Penetration length of a sticky species into a wafer gap

What is being asked

A reactive species enters the gap between two parallel wafers at their rim, diffuses inward and is consumed on both faces. Its deposit thins towards the centre. The penetration length L is the decay length of the slowest-decaying diffusion mode. This page derives L, its limits and its crossovers, and evaluates them for a model of the chlorosilylene HSiCl in nitride deposition from dichlorosilane.

Premises and symbols

d: gap between the facing surfaces, at z = ±d/2
R: wafer radius
D: diffusion coefficient of the species, constant in the gap
k: surface loss velocity, so that the net flux into each face is k c
c: concentration of the species

The state is steady and isothermal. Between the wafers there is no gas flow and no gas-phase source or loss. Both faces have the same k, and the supply at the rim is symmetric about z = 0. The growth rate from this species is proportional to k c at the face.

The equation for L

Diffusion requires ∇²c = 0. The symmetric modes that stay finite on the axis are c ∝ I₀(mr) cos(mz), with I₀ the modified Bessel function. At z = d/2 the diffusive flux D m sin(md/2) must equal k cos(md/2), hence

m tan(md/2) = k/D, L = 1/m, with m the smallest positive root.

The next root has md/2 > π, while the smallest has md/2 < π/2. All higher modes therefore have decay lengths below d/(2π) and below L/2.

Dimensional analysis

D and k contain time, d and L do not. L can therefore depend on D and k through the length D/k alone. With u = md/2 and β = kd/(2D),

u tan u = β, L/d = 1/(2u), 0 < u < π/2.

Let e be the exponent in L ∝ D^e for a small change of D. Differentiating ln(u tan u) = ln β gives

e = 1/(1 + 2u/sin 2u).

It falls steadily from 1/2 at small β to 0 at large β. Since L/d is a function of β, the exponent for k is −e and that for d is 1 − e. If D ∝ 1/p at fixed temperature and composition, and k is fixed, the exponent for the pressure p is −e.

Slow surface reaction, β ≪ 1

Write 1/u² = 1/β + g(u), with g = (1 − u cot u)/u². This is an identity, because 1/β = (cot u)/u. The power series of g has positive coefficients throughout and starts with 1/3, so g rises from 1/3 at u = 0 to 4/π² at u = π/2. Multiplying by d²/4 gives bounds for every β > 0:

Dd/(2k) + d²/12 < L² < Dd/(2k) + d²/π².

For small β, g → 1/3. The root of the lower bound then expands to

L ≈ √(Dd/(2k)) · (1 + kd/(12D)).

The leading term is the balance of radial diffusion through a gap of height d against loss on two faces. The correction comes from the concentration drop between midplane and face.

The lower bound also serves as a formula for all β: √(Dd/(2k) + d²/12) lies below L by a relative amount smaller than 1 − π/√12 ≈ 0.0931, since the ratio of the two bounds exceeds π/√12.

Diffusion-limited capture, β ≫ 1

Set u = π/2 − δ. Then (π/2 − δ) cot δ = β, and cot δ ≈ 1/δ gives δ ≈ π/(2(1 + β)). Therefore

L ≈ (d/π)(1 + 1/β) = (d + 2D/k)/π.

The gap acts as if it were wider by D/k at each face, with zero concentration on the displaced boundaries.

Each parameter in turn

Small k: L grows as k^(−1/2), with relative correction +kd/(12D).
Large k: L falls to d/π, with remainder 2D/(πk).
Small D: L starts from d/π and rises linearly, by 2D/(πk).
Large D: L grows as D^(1/2), with relative correction +kd/(12D).
Small d: L grows as d^(1/2), with the same relative correction.
Large d: L grows as d/π, with constant offset 2D/(πk).

Small R, R ≪ L: inserting c ∝ 1 + ar² into the radial equation gives 4a = m². The edge-to-centre ratio is 1 + R²/(4L²).
Large R, R ≫ L: y = d(ln c)/dr obeys y′ + y² + y/r = m², so y ≈ m − 1/(2r). The local decay length at the rim is L(1 + L/(2R)).

What continuum diffusion permits

Let s be the sticking probability and v̄ = √(8k_BT/(πM)) the mean thermal speed, with M the molecular mass. Take the incident and returning fluxes at a face to differ by the net flux J and to sum to c v̄/2. The incident flux is then c v̄/4 + J/2. Setting J equal to s times this flux gives

k = s v̄/(2(2 − s)).

Define the mean free path ℓ by D = ℓv̄/3. Then

β = 3sd/(4(2 − s)ℓ).

Continuum diffusion across the gap requires ℓ ≪ d. Under that condition β ≪ 1 needs s ≪ 1, so the limits of large D and small d can be reached within the model for weakly sticking species. At s = 1, β = 3d/(4ℓ), and the condition ℓ ≪ d itself puts the species in the diffusion-limited regime.

Where the crossovers lie

The two leading forms, √(Dd/(2k)) and d/π, meet at β = π²/4. In terms of one parameter with the others fixed:

k = π²D/(2d), D = 2kd/π², d = π²D/(2k).

At the meeting point the root of u tan u = β gives L = 1.38 · d/π.

A second crossover, L = R, separates deposits that reach the centre from deposits confined towards the rim. It lies at k = (D/R) tan(d/(2R)), which becomes Dd/(2R²) for d ≪ R. The edge-to-centre ratio of the slowest mode is there I₀(1) = 1.27.

Numbers for the HSiCl model

Given: T = 1050 K, M = 64.5 amu, d = 8 mm, R = 150 mm. Assumed: D = 700 cm²/s and the sticking probabilities in the table. HSiCl is taken to form outside the gap and to enter at the rim. The results belong to this model.

The mean speed is 587 m/s and ℓ = 0.358 mm, so ℓ/d = 0.0447. The diffusion-limited length d/π is 2.55 mm.

s | k (m/s) | β | L (mm) | √(Dd/(2k)) (mm) | e
0.00001 | 0.00147 | 8.39 × 10⁻⁵ | 437 | 437 | 0.500
0.001 | 0.147 | 0.00839 | 43.7 | 43.7 | 0.499
0.01 | 1.48 | 0.0843 | 14.0 | 13.8 | 0.486
0.1 | 15.4 | 0.883 | 4.87 | 4.26 | 0.378
1 | 294 | 16.8 | 2.70 | 0.977 | 0.0559

Solving the sticking relation for s gives s = 4k/(v̄ + 2k). The crossovers then fall at

L = R: k = 0.0124 m/s, s = 8.48 × 10⁻⁵
slow to diffusion-limited: k = 43.2 m/s, s = 0.256

In the first row L exceeds R. The slowest mode there is 2.97 % higher at the edge than at the centre, and the small-R formula gives 2.95 %. In the other rows L is shorter than R.

In the last row the slow-reaction form falls below d/π, the lower limit of L at this gap. The corrected diffusion-limited form gives 2.70 mm, against 2.70 mm from the root.

The crossover from slow surface reaction to diffusion-limited capture appears when L is plotted against k, here with d = 8 mm and D = 700 cm²/s held fixed. L follows √(Dd/(2k)) at small k and levels off towards d/π at large k, staying above both forms, which meet at k = 43.2 m/s. The other crossover, L = R, lies far to the left, at k = 0.0124 m/s for R = 150 mm.

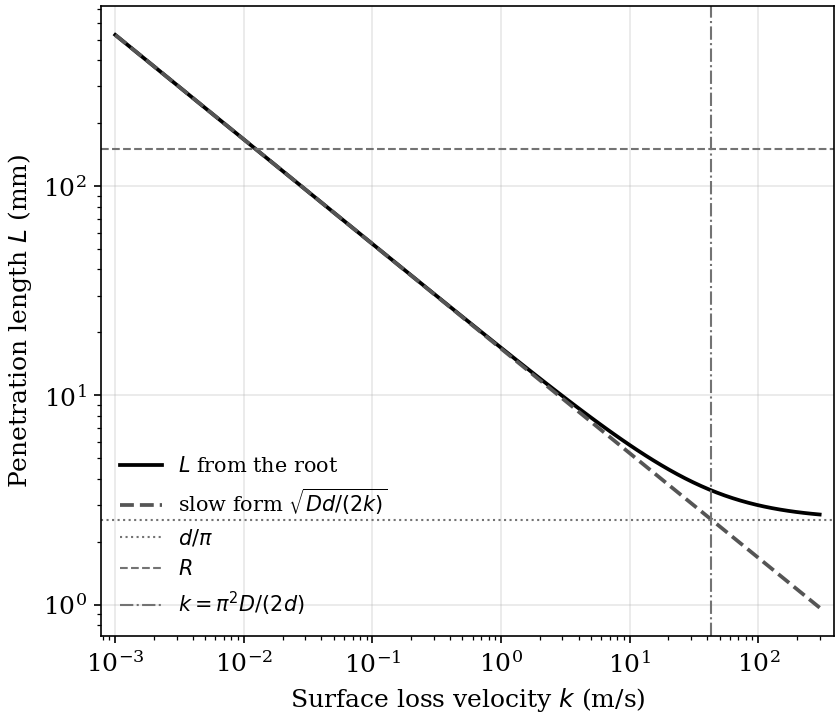

For s = 0.1, the slow and diffusion-limited forms would meet at d = 22.4 mm with D fixed, or at D = 250 cm²/s with d fixed.